## Appendix: Three plane waves through a thick pellicle

**Model.** A lens of reduction ratio $M$ and image-side numerical aperture NA is corrected for a mask in air. An on-axis mask point emits three coherent plane waves with direction sines $0$, $a$ and $s=\mathrm{NA}/M$ in air, where $0<a<s<1$. A lossless, isotropic plate of thickness $t$ and index $n>1$ lies parallel to the mask, between mask and lens, and each wave crosses it once. Path is counted positive along the propagation towards the lens.

Both faces conserve the transverse wavevector. A wave of direction sine $q$ therefore gains the path $t[\sqrt{n^2-q^2}-\sqrt{1-q^2}]$ when the plate replaces air. Moving the mask away from the lens by $z$ adds $z\sqrt{1-q^2}$. Relative to the axial wave, the path error is

$$W(q)=(t-z)\,u(q)-t\,v(q),$$

$$u(q)=1-\sqrt{1-q^2},\qquad v(q)=n-\sqrt{n^2-q^2}.$$

With two waves, a choice of $z$ cancels the single path difference. Three waves are thus the fewest that can show an aberration after refocusing.

**Closed solution.** The inner wave sets the focus through $W(a)=0$:

$$z_a=t\left[1-\frac{v(a)}{u(a)}\right]=t\left[1-\frac{1+\sqrt{1-a^2}}{n+\sqrt{n^2-a^2}}\right].$$

The marginal wave keeps the error

$$W_a(s)=t\left[u(s)\,\frac{v(a)}{u(a)}-v(s)\right].$$

**General statement.** For $a\to0$ the refocusing distance becomes the paraxial focus shift, and the marginal error follows:

$$z_0=t\left(1-\frac1n\right),\qquad W_0(s)=t\left[\frac{u(s)}{n}-v(s)\right].$$

The expansions $u=q^2/2+q^4/8+O(q^6)$ and $v=q^2/(2n)+q^4/(8n^3)+O(q^6)$ give, at fixed $a/s$,

$$W_a(s)=\frac{t(n^2-1)}{8n^3}\,s^2(s^2-a^2)+O(s^6).$$

The limit $a\to0$ leaves the leading spherical aberration

$$W_{\rm lead}=\frac{t(n^2-1)s^4}{8n^3}.$$

Its positive sign means that the marginal path exceeds the axial path. Reversing the path convention changes the sign and keeps the magnitude.

**Numbers.** Take a model glass cover with $t=$ 2 mm at a wavelength $\lambda=$ 365 nm, in a lens with $M=$ 1 and NA = 0.3. The index $n=$ 1.5 and the inner direction sine $a=$ 0.03 are assumed.

| Case | Focus shift (µm) | Marginal error (nm) | Error$/\lambda$ |
|---|---:|---:|---:|
| Three waves, finite $a$ | 666.83 | 794.4 | 2.176 |
| Limit $a\to0$, full $s$ dependence | 666.67 | 802.1 | 2.198 |
| Limit $a\to0$, leading order in $s$ | 666.67 | 750.0 | 2.055 |

The first two rows differ through the finite inner sine, and the last two through the orders beyond $s^4$.

The marginal error rises steeply with the numerical aperture, and towards the upper end of the range the leading term falls increasingly short of the three-wave solution. Both are plotted in units of the wavelength against NA, with $t=$ 2 mm, $\lambda=$ 365 nm, $M=$ 1 and $n=$ 1.5 held fixed, and with $a=$ 0.03 in the three-wave solution.

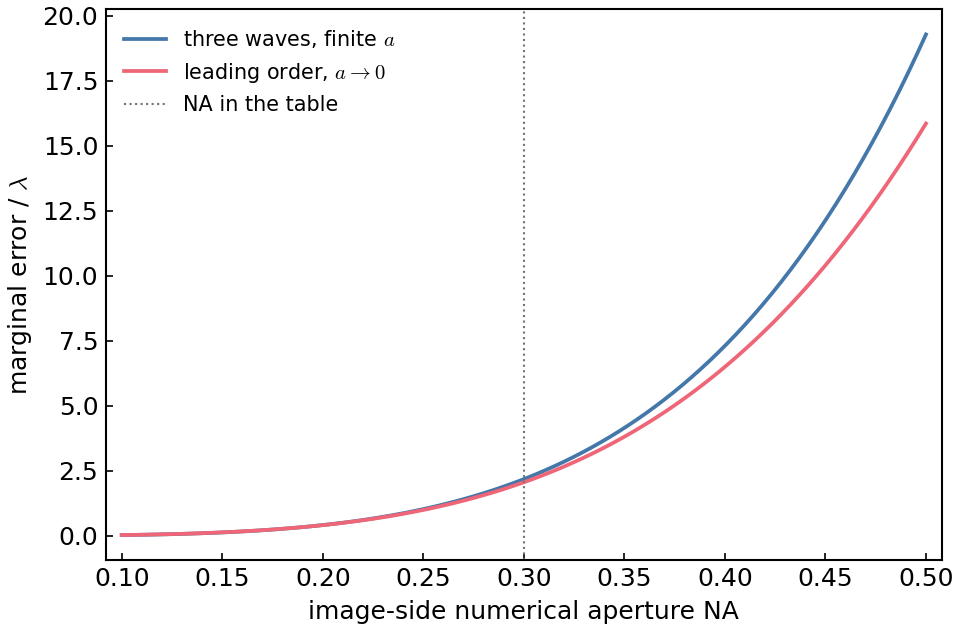

To compare the three-wave solution with its own leading term, divide $W_a(s)$ by $t(n^2-1)s^2(s^2-a^2)/(8n^3)$. The ratio is 1.0699 for the sines above and 1.0007 when both $a$ and $s$ are divided by 10. The expansion at fixed $a/s$ requires this ratio to tend to 1 as $s\to0$.